# Resolution limit of depth inversion from angle-resolved intensities

## Statement

Let the photoelectron intensity at emission angle $\theta$ from the surface normal be the Laplace transform of an emitter profile, with transform variable $s=\sec\theta$ and depth $x=z/\lambda$ in units of the attenuation length $\lambda$. Extend the data ideally to the full half-line $0<s<\infty$. Then:

1. The generalised singular values of the transform are labelled by a real log-depth frequency $w$:
$$\sigma(w)=\sqrt{\frac{\pi}{\cosh \pi w}} .$$

2. Let $Q\ge 1$ be the amplitude signal-to-noise ratio at $w=0$, with white profile and noise statistics as defined below. The components whose signal is at least as large as their noise are those with $|w|\le w_c$, where
$$w_c=\frac{1}{\pi}\,\operatorname{arccosh} Q^2 .$$

3. For $Q>1$ the retained band carries one independent real coefficient per factor
$$\rho=\exp\!\left(\frac{\pi}{w_c}\right)=\exp\!\left(\frac{\pi^2}{\operatorname{arccosh}Q^2}\right)$$
in depth. This factor is the resolution limit in the sampling sense.

4. Two thin layers of equal weight in the log-depth profile show a dip midway between them once their depth ratio slightly exceeds
$$\rho_2=\exp\!\left(\frac{2\xi}{w_c}\right),$$
where $\xi$ is the root of $(2-\xi^2)\sin\xi=2\xi\cos\xi$ between $\pi/2$ and $\pi$. Its value is $\xi=$ 2.082, so $\rho_2>\rho$.

The attenuation length sets the depth scale; at fixed $Q$, both ratios are independent of it.

## Premises and conventions

**Emission model.** Electrons of one line travel in straight lines and are attenuated exponentially, with the same $\lambda$ at every depth. After division by the angular response of the analyser, the intensity is
$$I(\theta)=K\int_0^\infty c(z)\,e^{-z/(\lambda\cos\theta)}\,dz ,$$
with $c(z)$ the emitter density and $K$ independent of angle. A known reference profile is subtracted, so that $c$ and $I$ denote departures from it and may have either sign. With $f(x)=K\lambda\,c(\lambda x)$ and $g(s)=I$,
$$g(s)=(\mathcal L f)(s)=\int_0^\infty e^{-sx}f(x)\,dx .$$

**Norms.** Profiles and data are measured by $\|f\|^2=\int_0^\infty|f|^2dx$ and $\|g\|^2=\int_0^\infty|g|^2ds$.

**Fourier convention.** $\hat F(w)=(2\pi)^{-1/2}\int_{-\infty}^{\infty}F(u)e^{-iwu}\,du$, which preserves the norm. The frequency $w$ is angular: a component $\cos wu$ has period $2\pi/w$ in $u=\ln x$.

**Statistics.** The noise in $g$ is white: its coefficient against any function of unit norm has zero mean and root-mean-square modulus $\varepsilon$. The profile departure $f$ is likewise white, with root-mean-square modulus $A$, and is uncorrelated with the noise. These statements refer to coefficients against square-integrable functions.

**Recovery.** The inversion is linear. It keeps a frequency when the signal amplitude in the data is at least the noise amplitude there, and sets the other frequencies to zero. Neither positivity of $c$ nor a layer model is imposed.

## Proof

### Step 1: logarithmic variables turn the transform into a convolution

Put $x=e^u$, $s=e^{-v}$ and
$$F(u)=e^{u/2}f(e^u),\qquad G(v)=e^{-v/2}g(e^{-v}).$$
Since $dx=e^u\,du$ and $|ds|=e^{-v}\,dv$,
$$\int_{-\infty}^{\infty}|F|^2du=\|f\|^2,\qquad \int_{-\infty}^{\infty}|G|^2dv=\|g\|^2 .$$
Both changes of variable therefore preserve the norm. Substitution in the transform gives
$$G(v)=e^{-v/2}\int_{-\infty}^{\infty}\exp(-e^{u-v})\,e^{-u/2}F(u)\,e^{u}\,du
=\int_{-\infty}^{\infty}k(v-u)F(u)\,du,$$
$$k(t)=e^{-t/2}\exp(-e^{-t}).$$
The kernel is positive. With $y=e^{-t}$ its integral is $\int_0^\infty y^{-1/2}e^{-y}dy=\Gamma(1/2)=\sqrt\pi$, which is finite. By Young's inequality the convolution is a bounded operator on square-integrable functions.

### Step 2: the singular values

The convolution theorem, in the stated Fourier convention, gives
$$\hat G(w)=m(w)\hat F(w),\qquad m(w)=\int_{-\infty}^{\infty}k(t)e^{-iwt}\,dt .$$
The substitution $y=e^{-t}$ has $e^{-iwt}=y^{iw}$ and $|dt|=dy/y$, so
$$m(w)=\int_0^\infty y^{-1/2+iw}e^{-y}\,dy=\Gamma\!\left(\tfrac12+iw\right).$$
For real $w$, $\overline{\Gamma(1/2+iw)}=\Gamma(1/2-iw)$. The reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$, valid for non-integer $a$, then yields
$$|m(w)|^2=\frac{\pi}{\sin(\pi/2+i\pi w)}=\frac{\pi}{\cos(i\pi w)}=\frac{\pi}{\cosh\pi w}.$$

Norm-preserving maps on both sides have reduced $\mathcal L$ to multiplication by $m(w)$. Its generalised singular values are $|m(w)|=\sigma(w)$, which proves item 1. They form a continuum, because $w$ runs over the real line. The largest is $\sigma(0)=\sqrt\pi$, and $\sigma(w)\to0$ as $|w|\to\infty$. Consequently $\mathcal L$ has no bounded inverse: dividing $\hat G$ by $m(w)$ multiplies the noise by a factor that grows without bound.

### Step 3: the cut-off frequency

White noise stays white under the maps of Step 1 and the Fourier transform, because these take functions of unit norm to functions of unit norm. Its level is $\varepsilon$ at every $w$.

For the signal, take a test function $b$ of unit norm in the data space. Its coefficient with the noiseless data has mean-square modulus
$$A^2\int_{-\infty}^{\infty}\sigma(w')^2\,|\hat b(w')|^2\,dw' .$$
This follows by moving the convolution from the profile to $b$ and using the white statistics of the profile. Let $|\hat b|^2$ contract to the point $w$. Since $\sigma$ is continuous and bounded, the limit is $A^2\sigma(w)^2$.

The amplitude signal-to-noise ratio at $w$ is therefore $A\sigma(w)/\varepsilon$. Define $Q$ as its value at zero frequency,
$$Q=\frac{A\sqrt\pi}{\varepsilon}.$$
Then
$$\frac{A\sigma(w)}{\varepsilon}=\frac{Q}{\sqrt{\cosh\pi w}} .$$
The condition that this be at least one is $\cosh\pi w\le Q^2$. Since $\cosh$ increases for positive argument, the condition holds precisely for $|w|\le w_c=\operatorname{arccosh}(Q^2)/\pi$. This proves item 2.

### Step 4: from cut-off to depth ratio

Let $F_c$ be the part of $F$ with frequencies $|w|\le w_c$. Inverting the Fourier transform over this band gives
$$F_c(u)=\int_{-\infty}^{\infty}h(u-u')F(u')\,du',$$
$$h(u)=\frac1{2\pi}\int_{-w_c}^{w_c}e^{iwu}\,dw=\frac{\sin w_cu}{\pi u},\qquad h(0)=\frac{w_c}{\pi}.$$

Set $\Delta=\pi/w_c$. For integers $j$ and $l$, Parseval's theorem gives
$$\int_{-\infty}^{\infty}h(u-j\Delta)h(u-l\Delta)\,du=h\big((j-l)\Delta\big),$$
which vanishes for $j\ne l$, because $\sin[\pi(j-l)]=0$. Copies of $h$ displaced by multiples of $\Delta$ are thus mutually orthogonal. By the sampling theorem, a square-integrable function with this band limit is
$$F_c(u)=\sum_{j=-\infty}^{\infty}F_c(j\Delta)\,\frac{\sin[w_c(u-j\Delta)]}{w_c(u-j\Delta)} .$$
The profile is fixed by one real number per interval $\Delta$ of $\ln x$. An increment $\Delta$ in $\ln x$ multiplies the depth by $e^\Delta=\rho$, which proves item 3. The same $\Delta$ separates a maximum of $\cos w_cu$ from the next minimum.

From $\operatorname{arccosh}Q^2=\ln\!\big(Q^2+\sqrt{Q^4-1}\big)\le\ln(2Q^2)$ it follows that
$$\rho\ge\exp\!\left[\frac{\pi^2}{\ln(2Q^2)}\right].$$

### Step 5: the dip between two thin layers

A layer of areal density $N$ at depth $z_0=\lambda x_0$ has $c(z)=N\delta(z-z_0)$. Hence $f(x)=KN\delta(x-x_0)$ and
$$F(u)=KN\,x_0^{-1/2}\,\delta(u-\ln x_0).$$
Its band-limited image is $h$ centred at $\ln x_0$, with weight $KNx_0^{-1/2}$. Two layers at depths $z_1<z_2$ have equal weights when $N_2/N_1=\sqrt{z_2/z_1}$.

Let their separation in $u$ be $d=\ln(z_2/z_1)$, and measure $u$ from the midpoint. Apart from a positive factor, the image is
$$S(u)=q\!\left(w_c(u-d/2)\right)+q\!\left(w_c(u+d/2)\right),\qquad q(y)=\frac{\sin y}{y}.$$
Because $q$ is even, $S'(0)=0$ and $S''(0)=2w_c^2\,q''(w_cd/2)$. Differentiation gives
$$q''(y)=\frac{p(y)}{y^3},\qquad p(y)=(2-y^2)\sin y-2y\cos y,\qquad p'(y)=-y^2\cos y .$$
Starting from $p(0)=0$, $p$ decreases up to $y=\pi/2$ and then increases up to $y=\pi$, where $p(\pi)=2\pi>0$. It therefore has one zero $\xi$ in $0<y<\pi$, is negative below it and positive between $\xi$ and $\pi$.

The midpoint is a local maximum for $w_cd/2<\xi$ and becomes a local minimum as $w_cd/2$ passes $\xi$. The threshold is $d=2\xi/w_c$, which proves item 4. Since $\xi>\pi/2$, this separation exceeds $\Delta$. At $d=\Delta$ the midpoint value is $2q(\pi/2)=4/\pi$, whereas the value at either layer is 1. Sampling resolution and a visible dip are therefore distinct criteria.

### Step 6: restriction to emission angles

Real emission angles give $s=\sec\theta\ge1$. For any fixed square-integrable departure $f$,
$$\int_1^\infty|g(s)|^2ds\le\int_0^\infty|g(s)|^2ds .$$
By the Cauchy–Schwarz inequality, the largest signal-to-noise ratio of a linear functional of the data is $\|g\|/\varepsilon$, with the norm taken over the measured range. At the same white-noise level $\varepsilon$, restriction to emission angles cannot raise this ratio for any departure. The half-line formulas describe the ideal data set.

## Illustration: HfO₂ on SiO₂ on silicon

Consider a model gate stack with an assumed HfO₂ thickness of 1.5 nm and an assumed SiO₂ thickness of 1.0 nm. A thin nitrogen sheet is assumed at each oxide interface, and the reference profile contains no nitrogen. One attenuation length is assumed for the nitrogen line throughout the stack. The sheets lie at
$$z_1=\text{1.50}\ \text{nm},\qquad z_2=\text{2.50}\ \text{nm},$$
a depth ratio of 1.67. Their areal densities are assumed to be in the ratio $N_2/N_1=$ 1.29, which gives them equal weights in $F$.

For $Q=$ 50 the ideal half-line result is
$$w_c=\frac{\operatorname{arccosh}Q^2}{\pi}=\text{2.71},\qquad
\rho=e^{\pi/w_c}=\text{3.19},\qquad
\rho_2=e^{2\xi/w_c}=\text{4.64} .$$

The depth ratio of the sheets is below both limits. The band-limited image has a local maximum at their geometric-mean depth, 1.94 nm, where a separated pair would show a dip.

With the HfO₂ thickness held fixed, the two interfaces are one sampling step apart when the SiO₂ is $z_1(\rho-1)=$ 3.28 nm thick. The threshold for a dip, with the sheet densities readjusted to equal weights, is at $z_1(\rho_2-1)=$ 5.47 nm.

For the original thicknesses, setting $\rho=z_2/z_1$ and solving for the signal-to-noise ratio gives
$$Q_{\rm req}=\sqrt{\cosh\!\left[\frac{\pi^2}{\ln(z_2/z_1)}\right]}=\text{1.11 × 10⁴} .$$
This is the value at which the two interfaces of the model stack lie one sampling step apart.

Steps 4 and 5 give the sampling limit $\rho$ and the dip threshold $\rho_2$, plotted here against $Q$ together with the fixed depth ratio 1.67 of the model stack. Both limits fall steeply at first and then ever more slowly. The sampling limit reaches the ratio of the stack at $Q_{\rm req}$, the dip threshold only at a still larger $Q$.

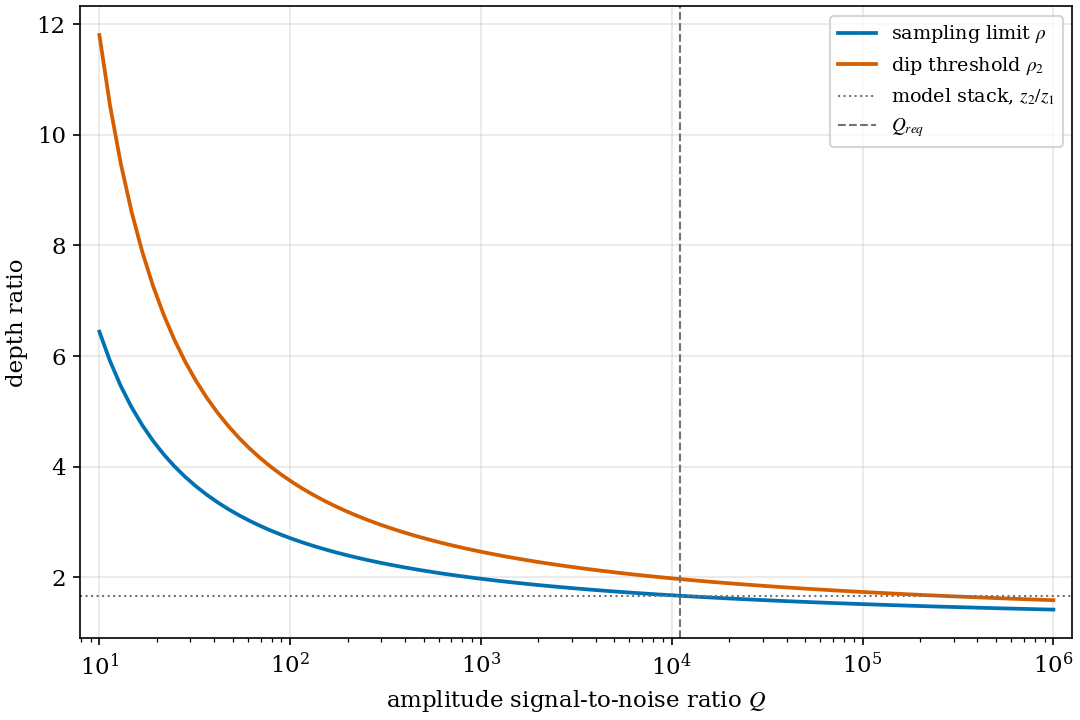

